# Parallel boundaries and width of the Si₂N₂O stability strip

**The result.** In an isothermal diagram of $\log p_{\mathrm{O_2}}$ (vertical) against $\log p_{\mathrm{N_2}}$ (horizontal), the Si₃N₄/Si₂N₂O and Si₂N₂O/SiO₂ boundaries are straight lines of slope 2/3. At fixed nitrogen pressure, $\ln p_{\mathrm{O_2}}$ on the second line exceeds its value on the first by

$$W=-\frac{4\,\Delta G_r}{3RT},\tag{1}$$

where $R$ is the gas constant, $T$ the temperature and $\Delta G_r$ the Gibbs energy change, per mole of reaction as written, of

$$\mathrm{Si_3N_4+SiO_2=2\,Si_2N_2O}.\tag{2}$$

The band between the lines is the stability field of the oxynitride when $\Delta G_r<0$ and the nitrogen pressure is high enough to exclude elemental silicon. Each comment below supplies one step of the argument.

### 1. At "stability": the premises

- **P1.** Four solids compete: A = Si₃N₄, B = Si₂N₂O, C = SiO₂ and elemental silicon. Each is one pure phase of fixed composition. Solid solutions and further phases are excluded from the model.
- **P2.** The molar Gibbs energies $G_A$, $G_B$, $G_C$ and $G_{\mathrm{Si}}$, counted per formula unit, are functions of temperature alone. Contributions from pressure, interfaces and elastic strain are set to zero.
- **P3.** The gas is an ideal mixture at fixed temperature and total pressure. It is a reservoir: exchange with the solids leaves its partial pressures unchanged. The oxygen and nitrogen pressures are independent variables, with an inert diluent making up the total.
- **P4.** Oxygen and nitrogen pass between gas and solids, while silicon stays in the solids. The stable state is the one that minimises the Gibbs energy of solids and reservoir together.

A reaction Gibbs energy is taken as products minus reactants. The symbol $\ln$ denotes the natural logarithm and $\log$ the decimal one.

### 2. At the axes: they are chemical potentials

With the standard pressure $p^\circ$ = 1 bar, define

$$x=\ln\frac{p_{\mathrm{N_2}}}{p^\circ},\qquad y=\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.$$

For an ideal gas mixture the chemical potentials per mole of molecules are

$$\mu_{\mathrm{N_2}}=G^\circ_{\mathrm{N_2}}+RTx,\qquad \mu_{\mathrm{O_2}}=G^\circ_{\mathrm{O_2}}+RTy,\tag{3}$$

where $G^\circ$ is the molar Gibbs energy of the pure gas at $p^\circ$ and $T$. The diagram is thus a map of the two chemical potentials, each shifted by a constant and divided by $RT$. A difference $\Delta y$ stands for a difference $RT\,\Delta y$ in the chemical potential of O₂.

This reading gives $y$ a meaning whichever gas equilibrium fixes it. Suppose the reservoir contains hydrogen and water vapour in equilibrium through $\mathrm{H_2+\tfrac12O_2=H_2O}$, with standard Gibbs energy change $\Delta G_w$. The condition $\mu_{\mathrm{H_2O}}=\mu_{\mathrm{H_2}}+\tfrac12\mu_{\mathrm{O_2}}$ becomes $\ln(p_{\mathrm{H_2O}}/p_{\mathrm{H_2}})=y/2-\Delta G_w/RT$. An interval in $y$ then corresponds to an interval half as long in the logarithm of the water-to-hydrogen ratio.

### 3. At the formulas: count per silicon atom

By P4 the amount of silicon in the solids is conserved, so the phases have to be compared at equal amounts of silicon. Write each compound as $\mathrm{SiO}_u\mathrm{N}_v$, and let $s$ be the number of silicon atoms in its formula unit.

| Phase | $s$ | $u$ | $v$ |
|---|---|---|---|
| A = Si₃N₄ | 3 | 0 | 4/3 |
| B = Si₂N₂O | 2 | 1/2 | 1 |
| C = SiO₂ | 1 | 2 | 0 |

Substitution shows that all three rows obey

$$2u+3v=4.\tag{4}$$

The three compositions therefore lie on one straight line in the $(u,v)$ plane. Along that line, the gain of three oxygen atoms goes with the loss of two nitrogen atoms. Elemental silicon has $s=1$ and $u=v=0$, and lies off the line.

The standard Gibbs energies of formation from the elements, per formula unit, are

$$\begin{aligned}f_A&=G_A-3G_{\mathrm{Si}}-2G^\circ_{\mathrm{N_2}},\\ f_B&=G_B-2G_{\mathrm{Si}}-G^\circ_{\mathrm{N_2}}-\tfrac12G^\circ_{\mathrm{O_2}},\\ f_C&=G_C-G_{\mathrm{Si}}-G^\circ_{\mathrm{O_2}}.\end{aligned}$$

Reaction (2) has four silicon, four nitrogen and two oxygen atoms on each side. The terms of the elements therefore cancel in the combination $2f_B-f_A-f_C$, which leaves

$$\Delta G_r=2G_B-G_A-G_C=2f_B-f_A-f_C.\tag{5}$$

### 4. At "stable phase": which quantity is lowest

Let $n_i$ moles of silicon be held in solid $i$, with the sum $n=\sum_i n_i$ fixed. This solid contributes $n_iG_i/s_i$ to the Gibbs energy. To form it, the reservoir has given up $n_iu_i/2$ moles of O₂ and $n_iv_i/2$ moles of N₂, and by P3 it has done so at constant chemical potentials. Up to a constant, the total Gibbs energy is then

$$G_{\mathrm{tot}}=\sum_i n_i\omega_i,\qquad \omega_i=\frac{G_i}{s_i}-\frac{u_i}{2}\mu_{\mathrm{O_2}}-\frac{v_i}{2}\mu_{\mathrm{N_2}}.\tag{6}$$

Let $\omega_{\min}$ be the smallest of the $\omega_i$. The difference $G_{\mathrm{tot}}-n\omega_{\min}=\sum_i n_i(\omega_i-\omega_{\min})$ is a sum of terms none of which is negative. It vanishes when all the silicon sits in phases with $\omega_i=\omega_{\min}$, and is positive otherwise. The stable solid is thus the one of lowest $\omega_i$. Two solids coexist when their values are equal and no other solid lies below them.

Subtracting the same constant from every $\omega_i$ and dividing by $RT$ preserves their order. Define $\phi_i=(\omega_i-G_{\mathrm{Si}})/RT$. Inserting (3) and the formation energies gives

$$\phi_i=\frac{f_i}{s_iRT}-\frac{u_iy+v_ix}{2},\tag{7}$$

with $\phi_{\mathrm{Si}}=0$ for the element. For the three compounds,

$$\begin{aligned}\phi_A&=\frac{f_A}{3RT}-\frac{2x}{3},\\ \phi_B&=\frac{f_B}{2RT}-\frac{x}{2}-\frac{y}{4},\\ \phi_C&=\frac{f_C}{RT}-y.\end{aligned}\tag{8}$$

Each $\phi_i$ is a plane over the $(x,y)$ diagram. Two such planes meet along a straight line, so the boundaries are straight.

### 5. At "slope 2/3": the energies drop out

On the boundary between phases $i$ and $j$ the equality $\phi_i=\phi_j$ persists as $x$ and $y$ change. At fixed temperature the first term of (7) is constant, so a displacement along the boundary satisfies

$$(u_j-u_i)\,dy+(v_j-v_i)\,dx=0.$$

Subtracting (4) for phase $i$ from (4) for phase $j$ gives $2(u_j-u_i)+3(v_j-v_i)=0$. Hence, for any pair of the three compounds,

$$\frac{dy}{dx}=-\frac{v_j-v_i}{u_j-u_i}=\frac23.\tag{9}$$

The slope is a ratio of composition differences and contains neither a Gibbs energy nor the temperature. The boundaries are parallel because the compositions are collinear. Passing to decimal logarithms divides both coordinates by $\ln 10$ and leaves the slope at 2/3. Interchanging the axes turns it into 3/2.

### 6. At the boundary reactions: where their coefficients come from

Normalise each oxidation to the release of one mole of N₂. For the first, write

$$a\,\mathrm{Si_3N_4}+b\,\mathrm{O_2}=c\,\mathrm{Si_2N_2O}+\mathrm{N_2}.$$

Silicon requires $3a=2c$, nitrogen $4a=2c+2$ and oxygen $2b=c$. The first two conditions give $a=2$ and $c=3$, and the third gives $b=3/2$:

$$2\,\mathrm{Si_3N_4}+\tfrac32\,\mathrm{O_2}=3\,\mathrm{Si_2N_2O}+\mathrm{N_2},\qquad \Delta G_1=3f_B-2f_A.\tag{10}$$

For the second, with $a$ moles of oxynitride going to $c$ moles of silica, the balances are $2a=c$ for silicon, $2a=2$ for nitrogen and $a+2b=2c$ for oxygen. They give $a=1$, $c=2$ and again $b=3/2$:

$$\mathrm{Si_2N_2O}+\tfrac32\,\mathrm{O_2}=2\,\mathrm{SiO_2}+\mathrm{N_2},\qquad \Delta G_2=2f_C-f_B.\tag{11}$$

Here $\Delta G_1$ and $\Delta G_2$ are standard Gibbs energy changes. The gases add no term to them, since an element in its standard state has zero formation energy.

The same two combinations appear when the planes (8) are subtracted:

$$\phi_B-\phi_A=\frac{\Delta G_1}{6RT}+\frac{x}{6}-\frac{y}{4},\qquad \phi_C-\phi_B=\frac{\Delta G_2}{2RT}+\frac{x}{2}-\frac{3y}{4}.$$

Setting each difference to zero and solving for $y$ gives the two lines,

$$y_{AB}=\frac23x+\frac{2\,\Delta G_1}{3RT},\qquad y_{BC}=\frac23x+\frac{2\,\Delta G_2}{3RT}.\tag{12}$$

Both have the form $x-\tfrac32y=-\Delta G_k/RT$ with $k=1$ or $2$. This is the law of mass action for (10) and (11) with the solids at unit activity. In terms of the lines, the two differences read

$$\phi_B-\phi_A=-\tfrac14\,(y-y_{AB}),\qquad \phi_C-\phi_B=-\tfrac34\,(y-y_{BC}).\tag{13}$$

Above each line, therefore, the member of the pair that is richer in oxygen has the lower potential.

### 7. At "separation": why a reaction without gas sets the width

Subtract the two equations (12) at the same $x$. The nitrogen term cancels:

$$W=y_{BC}-y_{AB}=\frac{2\,(\Delta G_2-\Delta G_1)}{3RT}.$$

Reactions (10) and (11) consume the same amount of O₂ and release the same amount of N₂. Their difference, (11) minus (10), therefore contains no gas. It is

$$\mathrm{Si_2N_2O}-2\,\mathrm{Si_3N_4}=2\,\mathrm{SiO_2}-3\,\mathrm{Si_2N_2O},$$

that is, $4\,\mathrm{Si_2N_2O}=2\,\mathrm{Si_3N_4}+2\,\mathrm{SiO_2}$, which is reaction (2) reversed and doubled. The energies confirm this through (5):

$$\Delta G_2-\Delta G_1=2f_C+2f_A-4f_B=-2\,\Delta G_r.$$

Consequently

$$W=\frac{2}{3RT}\,(-2\,\Delta G_r)=-\frac{4\,\Delta G_r}{3RT},$$

which is (1). The factor 4/3 is the product of 2/3, the reciprocal of the oxygen coefficient, and 2, the multiple of reaction (2). It belongs to (2) as written. If the energy is instead quoted per mole of oxynitride formed, $\Delta G'=\Delta G_r/2$, the same width is $W=-8\,\Delta G'/(3RT)$.

### 8. At the minus sign: when there is a strip

Equations (12) locate equalities between pairs of phases. Stability also requires the third compound to lie no lower. By (13), B lies below A when $y>y_{AB}$ and below C when $y<y_{BC}$. Among the three compounds this leaves three cases.

- **$\Delta G_r<0$.** Then $W>0$ and $y_{AB}<y_{BC}$. Below $y_{AB}$ the order is $\phi_A<\phi_B<\phi_C$ and the nitride is stable. Between the lines the oxynitride lies below both neighbours. Above $y_{BC}$ the order is $\phi_C<\phi_B<\phi_A$ and silica is stable.
- **$\Delta G_r=0$.** The lines coincide, and all three compounds have the same potential along the common line.
- **$\Delta G_r>0$.** Now $y_{BC}<y_{AB}$. For $y<y_{AB}$ the nitride lies below the oxynitride. For $y\ge y_{AB}$, which implies $y>y_{BC}$, silica lies below it. The oxynitride has no field, and the negative $W$ is the distance between two lines that bound no stable phase pair.

Thus a strip of positive width exists among the three compounds if and only if reaction (2) lowers the Gibbs energy. Since distinct parallel lines do not meet, there is no point at which all three compounds coexist unless $\Delta G_r=0$.

### 9. At the missing Si₃N₄/SiO₂ line: it is off centre

Adding the two equations (13) eliminates the oxynitride:

$$\phi_C-\phi_A=-(y-y_{AC}),\qquad y_{AC}=\tfrac14\,y_{AB}+\tfrac34\,y_{BC}.\tag{14}$$

The line $y_{AC}$, on which nitride and silica have equal potentials, has slope 2/3 as (9) requires. Its distances from the two boundaries are

$$y_{AC}-y_{AB}=\tfrac34W=-\frac{\Delta G_r}{RT},\qquad y_{BC}-y_{AC}=\tfrac14W=-\frac{\Delta G_r}{3RT}.\tag{15}$$

For $\Delta G_r<0$ it runs inside the strip, three quarters of the way up. The oxynitride therefore takes three times as much of the $y$ axis from the nitride as from silica. The weights come from the compositions: of the rise in $u$ from 0 to 2, the step from A to B covers one quarter and the step from B to C three quarters.

The same weights give a relation that holds at every point of the diagram. In the following combination of the planes (8), the terms in $x$ and in $y$ cancel:

$$\phi_B-\left(\tfrac34\phi_A+\tfrac14\phi_C\right)=\frac{2f_B-f_A-f_C}{4RT}=\frac{\Delta G_r}{4RT}.\tag{16}$$

On $y_{AC}$, where $\phi_A=\phi_C$, the oxynitride thus lies below both other compounds by $-\Delta G_r/4$ per mole of silicon. The divisor 4 is the number of silicon atoms in reaction (2). The nitride/silica line is accordingly metastable whenever the strip exists.

### 10. At the factor 4/3: the same width from activities

Inside the strip the oxynitride is present, so $G_B=2\mu_{\mathrm{Si}}+\mu_{\mathrm{N_2}}+\tfrac12\mu_{\mathrm{O_2}}$. Comparison with (6) shows that the chemical potential of silicon is $\mu_{\mathrm{Si}}=\omega_B$. Define the activities of the two absent compounds by

$$RT\ln a_A=3\mu_{\mathrm{Si}}+2\mu_{\mathrm{N_2}}-G_A,\qquad RT\ln a_C=\mu_{\mathrm{Si}}+\mu_{\mathrm{O_2}}-G_C.$$

The chemical potentials on the two right-hand sides add up to $2G_B$. Hence $\ln(a_Aa_C)=\Delta G_r/RT$ throughout the strip. Taken separately, and with the help of (13), the activities are

$$\ln a_A=3(\phi_B-\phi_A)=-\tfrac34\,(y-y_{AB}),\qquad \ln a_C=\phi_B-\phi_C=-\tfrac34\,(y_{BC}-y).$$

At the lower boundary the nitride has unit activity, so the product rule puts $\ln a_C$ at $\Delta G_r/RT$. At the upper boundary $\ln a_C$ has risen to zero. It rises at the rate 3/4 per unit of $y$, so the interval needed is $\tfrac43(-\Delta G_r/RT)$, in agreement with (1). The width is the range of oxygen potential over which the silica activity climbs from $\exp(\Delta G_r/RT)$ to one.

### 11. At "fixed nitrogen pressure": other measures of the width

Let $p_{AB}$ and $p_{BC}$ be the oxygen pressures on the two boundaries at one nitrogen pressure. Their ratio and the width in decades are

$$\frac{p_{BC}}{p_{AB}}=e^{W},\qquad \log\frac{p_{BC}}{p_{AB}}=\frac{W}{\ln10}.\tag{17}$$

The choice of $p^\circ$ cancels in the ratio.

To cross the strip at fixed oxygen pressure, solve (12) for $x$, which gives $x=\tfrac32y-\Delta G_k/RT$. The nitride boundary then lies at the higher nitrogen pressure, and the horizontal distance between the lines is

$$x_{AB}-x_{BC}=\frac{\Delta G_2-\Delta G_1}{RT}=-\frac{2\,\Delta G_r}{RT}=\tfrac32W.$$

A change of temperature moves the lines without turning them, because (9) contains no temperature. The Gibbs–Helmholtz relation $d(\Delta G_r/T)/dT=-\Delta H_r/T^2$, with $\Delta H_r$ the enthalpy change of reaction (2), gives

$$\frac{dW}{dT}=\frac{4\,\Delta H_r}{3RT^2}.\tag{18}$$

The strip narrows on heating if (2) is exothermic and widens if it is endothermic.

### 12. At "strip": where it ends

Take $\Delta G_r<0$ and admit the fourth solid. The oxynitride lies below elemental silicon when $\phi_B<0$. By (8) this means $y>y_{\mathrm{Si}B}$, where

$$y_{\mathrm{Si}B}=\frac{2f_B}{RT}-2x.$$

This line has slope $-2$, so it crosses both boundaries. Subtracting with the help of (12) gives

$$y_{AB}-y_{\mathrm{Si}B}=\tfrac83\,(x-x_1),\qquad y_{BC}-y_{\mathrm{Si}B}=\tfrac83\,(x-x_2),$$

with

$$x_1=\frac{f_A}{2RT},\qquad x_2=\frac{2f_B-f_C}{2RT}=x_1+\frac{\Delta G_r}{2RT}.\tag{19}$$

At $x_1$ silicon, nitride and oxynitride meet. At $x_2$, which is smaller than $x_1$, silicon, oxynitride and silica meet. The oxynitride field extends from the higher of $y_{AB}$ and $y_{\mathrm{Si}B}$ up to $y_{BC}$, so its vertical extent is

$$\Delta y=\begin{cases}W, & x\ge x_1,\\ \tfrac83\,(x-x_2), & x_2<x<x_1,\\ 0, & x\le x_2.\end{cases}\tag{20}$$

The pieces join continuously, since $\tfrac83(x_1-x_2)=-4\,\Delta G_r/(3RT)$. Towards low nitrogen pressure the strip thus ends in a wedge. For $x>x_1$, equation (8) gives $\phi_A=-\tfrac23(x-x_1)<0$ at every $y$, and elemental silicon is excluded along the whole vertical line.

Equation (1) therefore gives the width of the stability field under P1 to P4 together with two inequalities: $\Delta G_r<0$ and $p_{\mathrm{N_2}}\ge p^\circ\exp(f_A/2RT)$.

### 13. At "nitride film on silica": what the strip implies

Keep $\Delta G_r<0$ and $x>x_1$. Equation (16) places $\phi_B$ below a weighted mean of $\phi_A$ and $\phi_C$, so the nitride and silica cannot both have the lowest potential. A nitride film in contact with silica is therefore out of equilibrium at every such gas composition.

For a gas inside the strip, both members of the pair lower the total Gibbs energy by turning into oxynitride. By (13), the changes per mole of silicon converted are

$$\Delta g_{\mathrm{film}}=-\tfrac14RT\,(y-y_{AB}),\qquad \Delta g_{\mathrm{silica}}=-\tfrac34RT\,(y_{BC}-y).\tag{21}$$

The film takes up oxygen and releases nitrogen, while the silica does the reverse. When three moles of silicon convert in the film for each mole in the silica, the two gas exchanges cancel. The sum $3\Delta g_{\mathrm{film}}+\Delta g_{\mathrm{silica}}=-\tfrac34RTW=\Delta G_r$ is then that of reaction (2) and is independent of $y$.

Suppose next that an oxynitride layer separates film and silica. In place of one common gas, assume local equilibrium at each of its two faces. The nitride face then has a pair $(x',y')$ on the first line of (12), and the silica face a pair $(x'',y'')$ on the second. Subtraction gives $y''-y'=W+\tfrac23(x''-x')$. If the nitrogen potential is the same on both faces, the chemical potential of O₂ differs across the layer by $RTW=-\tfrac43\Delta G_r$, whatever the thickness of the layer.

### 14. Numerical illustration

Take a nitride film on silica at 900 °C, that is $T$ = 1173.15 K, under a nitrogen pressure of 0.01 bar. Then $RT$ = 9.754 kJ/mol and $x$ = -4.605.

The formation energies at this temperature are assumed, round parameters of a model system: $f_A$ = −350 kJ/mol, $f_B$ = −550 kJ/mol and $f_C$ = −700 kJ/mol. All the results below belong to this model.

**Reaction energies.** Equations (10), (11) and (5) give $\Delta G_1$ = -950 kJ/mol, $\Delta G_2$ = -850 kJ/mol and $\Delta G_r$ = -50 kJ/mol.

**The two inequalities.** The value of $\Delta G_r$ is negative. By (19), elemental silicon is excluded for nitrogen pressures above 1.6 × 10⁻⁸ bar, and the given pressure exceeds this. The strip is therefore present with its full width.

The oxynitride field appears as a strip of slope 2/3 and constant height between the lower limit of silica and the upper limit of the nitride, drawn for the model energies at 900 °C, with the metastable nitride/silica line three quarters of the way up. To the left of $x_1$, elemental silicon replaces the nitride as the lower neighbour, and the strip narrows to a wedge that closes at $x_2$, a nitrogen pressure of 1.2 × 10⁻⁹ bar. At still lower nitrogen pressures the two limits merge into the horizontal boundary between silicon and silica.

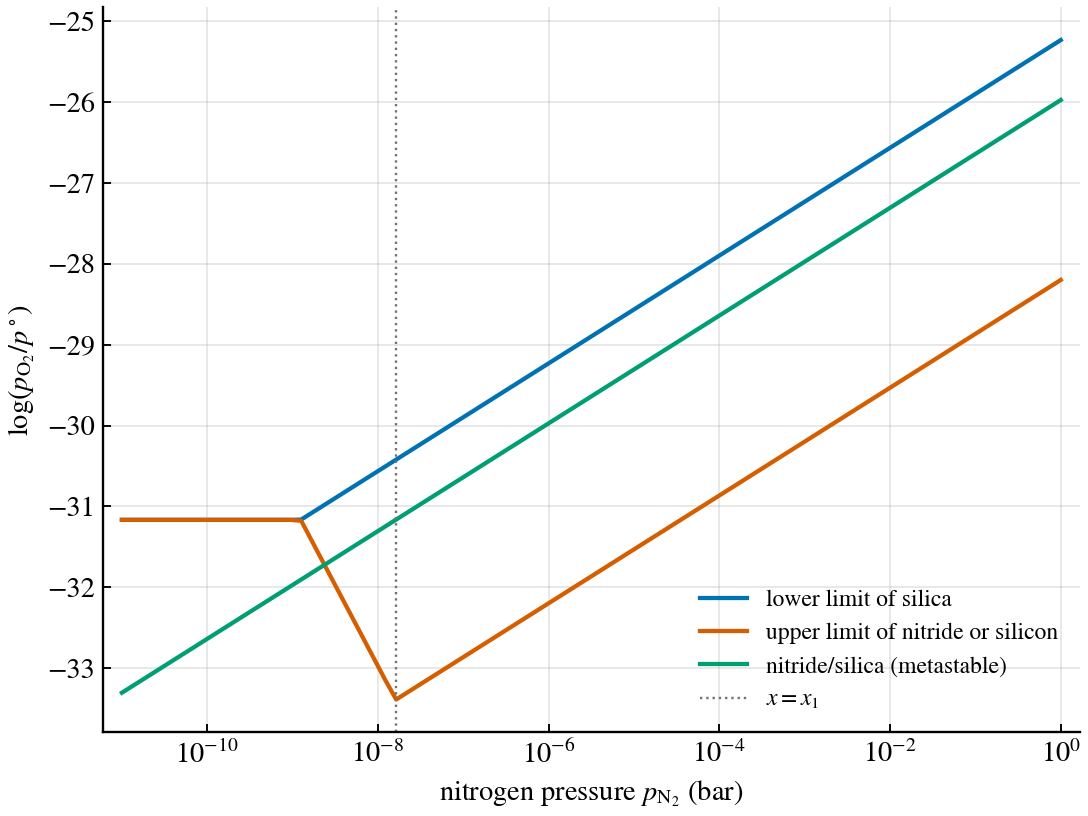

**The lines.** Equations (12) and (14) give the following positions.

| Line | $y$ | $\log(p_{\mathrm{O_2}}/p^\circ)$ | $p_{\mathrm{O_2}}$ in bar |
|---|---|---|---|
| Si₃N₄/Si₂N₂O | -68.00 | -29.53 | 2.9 × 10⁻³⁰ |
| Si₃N₄/SiO₂ (metastable) | -62.87 | -27.31 | 4.9 × 10⁻²⁸ |
| Si₂N₂O/SiO₂ | -61.17 | -26.56 | 2.7 × 10⁻²⁷ |

**The width.** Equation (1) gives $W$ = 6.83, the difference between the last and first values of $y$ before rounding. By (17) this is 2.97 decades, or a factor of 930 in oxygen pressure. In the chemical potential of O₂ it is 66.7 kJ/mol. With $f_A$ and $f_C$ held fixed, the strip would close if $f_B$ rose to $(f_A+f_C)/2$ = -525 kJ/mol.

**The order of the phases.** The potentials (8), evaluated at one oxygen pressure below the strip, one inside it and one above it, reproduce the sequence of comment 8.

| $\log(p_{\mathrm{O_2}}/p^\circ)$ | $\phi_A$ | $\phi_B$ | $\phi_C$ | Stable solid |
|---|---|---|---|---|
| −31 | -8.89 | -8.05 | -0.38 | Si₃N₄ |
| −28 | -8.89 | -9.77 | -7.29 | Si₂N₂O |
| −25 | -8.89 | -11.50 | -14.20 | SiO₂ |

**The film.** At the middle pressure, (21) gives $\Delta g_{\mathrm{film}}$ = -8.60 kJ and $\Delta g_{\mathrm{silica}}$ = -24.19 kJ per mole of silicon. Both are negative, and three times the first plus the second equals $\Delta G_r$. At the given temperature and nitrogen pressure, the equilibrium state of both the model film and its silica support is Si₂N₂O for oxygen pressures between 2.9 × 10⁻³⁰ bar and 2.7 × 10⁻²⁷ bar.